Dear colleague,

In the resist model below, photon shot noise lowers the mean conversion of the photoacid generator. Here is the problem, worked for your ArF exposure.

**Problem.** Light of wavelength $\lambda$ = 193 nm enters a cubic voxel normal to one face. The number $n$ of photons absorbed in it is Poisson distributed with mean $N$ = 1000. Each absorbed photon multiplies the survival probability of every generator molecule in the voxel by $e^{-c}$, with the pure number $c$ = 0.0005. I assume a model resist with voxel edge $a$ = 10 nm and a constant absorption coefficient $\alpha$ = 4 µm⁻¹ (base $e$), without reflection or scattering.

Find (a) the incident dose, (b) the mean conversion and its deficit from the noiseless value, (c) the extra dose that cancels the deficit, and (d) the photon-induced spread between voxels.

**(a) Dose.** With $c_0$ the speed of light, a photon carries $E=hc_0/\lambda$ = 1.03 × 10⁻¹⁸ J. By the Beer–Lambert law the voxel absorbs the fraction $f=1-e^{-\alpha a}$ = 0.0392 of the incident energy $Da^2$, where $D$ is the dose. Hence

$$D=\frac{NE}{a^2f}.$$

With $a^2$ = 1.00 × 10⁻¹² cm², the model needs $D$ = 26.2 mJ/cm².

**(b) Mean conversion.** I define the conversion as the probability that a generator has reacted, which after $n$ photons is $X(n)=1-e^{-cn}$. Angle brackets denote the Poisson average. For $s>0$ the exponential series gives

$$\langle e^{-sn}\rangle=e^{-N}\sum_{n=0}^{\infty}\frac{(Ne^{-s})^n}{n!}=\exp[-N(1-e^{-s})].\tag{1}$$

Setting $s=c$ and $q=1-e^{-c}$, you obtain

$$\boxed{\langle X\rangle=1-\exp[-N(1-e^{-c})]=1-e^{-Nq}.}$$

Without noise each voxel absorbs $N$ photons, and the conversion is $X_0=1-e^{-cN}$. The deficit is therefore

$$\Delta=X_0-\langle X\rangle=e^{-cN}\left[e^{N(c-q)}-1\right].$$

Since

$$c-q=\int_0^c(1-e^{-u})\,du>0,$$

the deficit is positive for every $N>0$ and $c>0$.

Your data give $X_0$ = 0.393469 and $\langle X\rangle$ = 0.393394, so $\Delta$ = 7.581 × 10⁻⁵.

For $c\ll1$ and $Nc^2\ll1$, the expansion $c-q=c^2/2-\dots$ yields the leading term

$$\Delta\approx\tfrac12Nc^2e^{-cN},$$

which here equals 7.582 × 10⁻⁵.

**(c) Extra dose.** To restore $X_0$, you need a mean photon number $N'$ with $N'q=Nc$. Because $\alpha$ is constant, the dose is proportional to the mean photon number, and

$$\frac{\delta D}{D}=\frac{c}{q}-1=\frac c2+\frac{c^2}{12}+\dots$$

This fraction is independent of $N$. It amounts to 0.0250 %, or $\delta D$ = 0.00656 mJ/cm² in the model resist.

**(d) Spread.** The variance of $X$ equals that of $e^{-cn}$. Equation (1) with $s=2c$, together with $1-e^{-2c}=2q-q^2$, gives

$$\sigma^2=\langle e^{-2cn}\rangle-\langle e^{-cn}\rangle^2=e^{-2Nq}\left(e^{Nq^2}-1\right).$$

The standard deviation of the conversion probability is thus $\sigma$ = 0.00959, which is 126 times the deficit. At your exposure, the photon-induced scatter between voxels is larger than the shift of their mean. If you average $X$ over $M$ independent voxels, that average has the standard deviation $\sigma/\sqrt M$, which falls below $\Delta$ once $M$ exceeds $(\sigma/\Delta)^2$ = 1.6 × 10⁴.

The spread $\sigma$ stays more than an order of magnitude above the deficit $\Delta$ over the whole plotted range of the mean photon number $N$, with $c$ = 0.0005 held fixed, although their ratio decreases as $N$ grows. Both pass through a maximum, $\sigma$ near $N=1/(2c)$ and $\Delta$ near $N=1/c$, and then fall as the conversion saturates. Your exposure, marked at $N$ = 1000, lies close to the maximum of the spread.

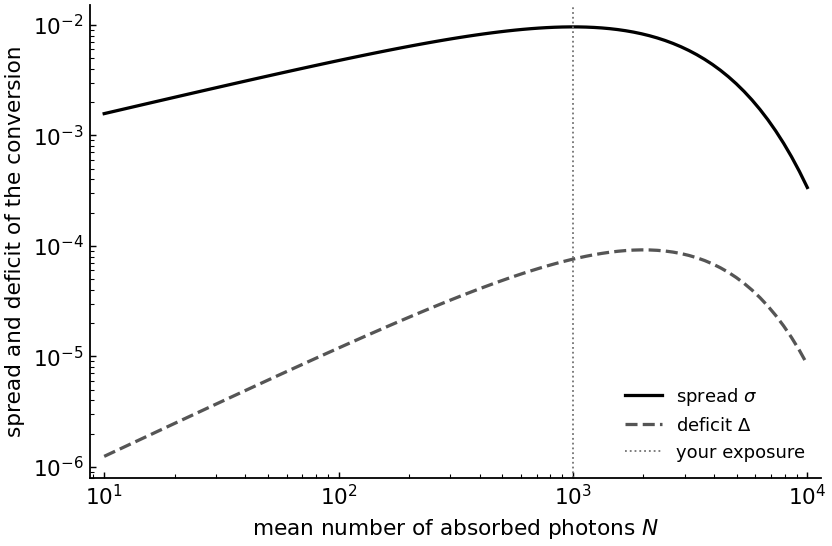

